Dear colleague,

The dose from a vapour-draw pulse has two sources: vapour stored above the precursor before the valve opens, and vapour that evaporates while it is open. The five problems below turn this into a formula for the dose and apply it to a model of your hafnium source.

The premises are these. The headspace has a fixed volume $V$ and holds pure, well-mixed precursor vapour, an ideal gas at pressure $P$. Liquid and vapour stay at one temperature $T$, so the saturation pressure $P_v$ is constant. The valve opens at $t=0$ with the headspace at $P_v$, and the pressure downstream is set to zero.

A volumetric conductance times a pressure difference, divided by $kT$, is a number of molecules per second; $k$ is Boltzmann's constant. The valve has conductance $C$ and evaporation has conductance $E$. Both are positive constants, referred to the temperature $T$.

## Problem 1: The balance

**Find the equation for $P(t)$ while the valve is open, and its steady pressure.**

**Solution.** The headspace holds $PV/kT$ molecules. Net evaporation supplies $E(P_v-P)/kT$ per second, and the valve removes $CP/kT$ per second. Conservation of molecules, multiplied by $kT$, gives

$$V\frac{dP}{dt}=E(P_v-P)-CP .$$

Setting the left side to zero gives the steady pressure

$$P_s=\frac{E}{E+C}\,P_v .$$

Since $EP_v=(E+C)P_s$, the balance becomes

$$\frac{dP}{dt}=-\frac{P-P_s}{T_1},\qquad T_1=\frac{V}{E+C}.$$

$T_1$ is a time, not a temperature. Both conductances appear in it because a fall in pressure reduces the outflow and raises the net evaporation.

## Problem 2: The pressure during the pulse

**Solve the balance from $P(0)=P_v$. How does the first fall in pressure depend on $E$?**

**Solution.** The difference $P-P_s$ decays exponentially from its initial value $P_v-P_s$:

$$P(t)=P_s+(P_v-P_s)\,e^{-t/T_1}.$$

The initial slope is $-(P_v-P_s)/T_1$. With $P_v-P_s=P_vC/(E+C)$ this becomes

$$\left.\frac{dP}{dt}\right|_{0}=-\frac{C}{V}P_v .$$

$E$ has cancelled, because net evaporation is zero at saturation. The initial slope of a pressure trace therefore yields $C/V$, while the later plateau yields $E/C$ through $P_s/P_v$.

## Problem 3: The dose

**Find the number $N$ of molecules that pass the valve in a pulse of length $t$, and separate it into its two sources.**

**Solution.** The outflow is $CP/kT$, so

$$N=\frac{C}{kT}\int_0^t P(t')\,dt' .$$

The constant part of $P$ contributes $P_st$ to the integral. The exponential part contributes $(P_v-P_s)T_1(1-e^{-t/T_1})$. Hence

$$\boxed{N=\frac{C}{kT}\left[P_s t+(P_v-P_s)\,T_1\left(1-e^{-t/T_1}\right)\right]}$$

Integrating the balance of Problem 1 over the pulse gives the sources:

$$N=\underbrace{\frac{V\,[P_v-P(t)]}{kT}}_{\text{drawn from storage}}+\underbrace{\frac{E}{kT}\int_0^t[P_v-P(t')]\,dt'}_{\text{evaporated during the pulse}} .$$

The two terms in the boxed formula are not these two sources. Its first term is the outflow at the steady pressure, and its second is the surplus over that outflow.

## Problem 4: Limits and the opening burst

**Find the dose for $E\to0$ and for $E\to\infty$ at fixed $t$. Then find the surplus over steady delivery in a long pulse.**

**Solution.** For $E\to0$, $P_s\to0$ and $T_1\to V/C$, so

$$N\to\frac{P_vV}{kT}\left(1-e^{-Ct/V}\right).$$

The stored vapour drains away without replacement. For $E\to\infty$, $P_s\to P_v$ and $T_1\to0$, so

$$N\to\frac{CP_vt}{kT}.$$

Here evaporation holds the headspace at saturation.

For $t\to\infty$ at finite $E$, the exponential vanishes and the surplus becomes

$$N_b=\frac{C(P_v-P_s)T_1}{kT}=\frac{P_vV}{kT}\left(\frac{C}{E+C}\right)^2 .$$

One factor $C/(E+C)$ is the fraction of the stored vapour that leaves as the pressure falls from $P_v$ to $P_s$. The second arises because evaporation runs below its steady rate during this fall, which offsets part of the withdrawal from storage.

## Problem 5: Your pulse and the wait after it

**Apply the result to a model TDMAHf source, tetrakis(dimethylamido)hafnium, at 75 °C with a pulse of 0.5 s. How long must the valve then stay closed before the next pulse? What changes if $V$, $E$ or the pulse length is doubled?**

The model has an assumed saturation pressure $P_v=$ 100 Pa, an assumed headspace $V=$ 100 cm³, and assumed conductances $C=$ 500 cm³/s and $E=$ 100 cm³/s. The numbers below belong to this model. For your own source, insert its values of these four parameters.

**Solution: the dose.** With 0 °C at 273.15 K, the absolute temperature is $T=$ 348.15 K. The steady pressure and the relaxation time are

- $P_s=$ 16.7 Pa
- $T_1=$ 0.167 s

At the end of the pulse the pressure is $P_p=$ 20.8 Pa. The boxed formula gives

$$N=\frac{C}{kT}\left[P_s t_p+(P_v-P_s)\,T_1\left(1-e^{-t_p/T_1}\right)\right],$$

where $t_p$ is the pulse length. The result is **2.24 × 10¹⁸ molecules**, or 3.72 × 10⁻⁶ mol.

Of these, 1.65 × 10¹⁸ molecules come from storage and 5.92 × 10¹⁷ evaporate during the pulse. An estimate that holds the headspace at $P_v$ would give 5.20 × 10¹⁸ molecules; the dose is 0.431 of that number.

The contribution from storage levels off as the pulse is lengthened, while the evaporated contribution keeps growing and overtakes it at 1.17 s. The figure shows both contributions and their sum, the dose $N$, against the pulse length $t_p$ for pulses that start at $P_v$. The temperature is held at 75 °C, with $P_v=$ 100 Pa, $V=$ 100 cm³, $C=$ 500 cm³/s and $E=$ 100 cm³/s.

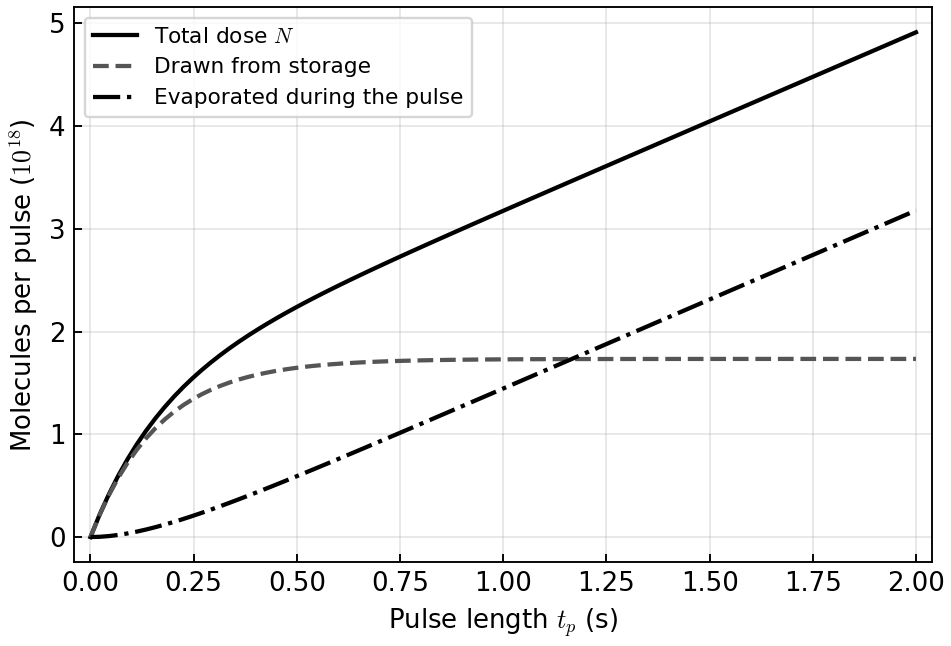

**The wait.** With the valve closed, the balance is $V\,dP/dt=E(P_v-P)$. The pressure deficit then decays with the time $V/E$, which exceeds $T_1$ by the factor $(E+C)/E$. Let the next pulse start at $(1-\delta)P_v$. After a pulse that began at $P_v$, the required closed time is

$$t_w=\frac{V}{E}\ln\frac{P_v-P_p}{\delta P_v},\qquad P_v-P_p>\delta P_v .$$

For $\delta=$ 0.01 this is 4.37 s.

To find the effect on the next dose, write $B=T_1(1-e^{-t_p/T_1})$. Lowering the initial pressure by $\delta P_v$ lowers the dose by $C\delta P_vB/kT$. The full dose is

$$N=\frac{C}{kT}\left[P_vB+P_s(t_p-B)\right].$$

Since $1-e^{-x}\le x$ for $x\ge0$, $B\le t_p$, and the relative loss of dose is at most $\delta$. In this model it is 0.00736.

**The choices.** Each row of the table changes one parameter and keeps the others. Each pulse starts at $P_v$, and the closed time uses the same $\delta$.

| Change | Dose (molecules) | Dose relative to the first row | Closed time (s) |
|---|---:|---:|---:|
| None | 2.24 × 10¹⁸ | 1 | 4.37 |
| $V$ doubled | 3.11 × 10¹⁸ | 1.39 | 8.34 |
| $E$ doubled | 2.52 × 10¹⁸ | 1.12 | 2.12 |
| Pulse length doubled | 3.17 × 10¹⁸ | 1.42 | 4.42 |

None of the three changes doubles the dose. The longer pulse gives the largest dose in the table. The larger headspace also raises the dose, but needs the longest wait. The larger evaporation conductance gives the smallest gain in dose and the shortest wait.

For this model, then, lengthen the pulse if the dose per pulse is the constraint, and raise $E$ if the closed time is.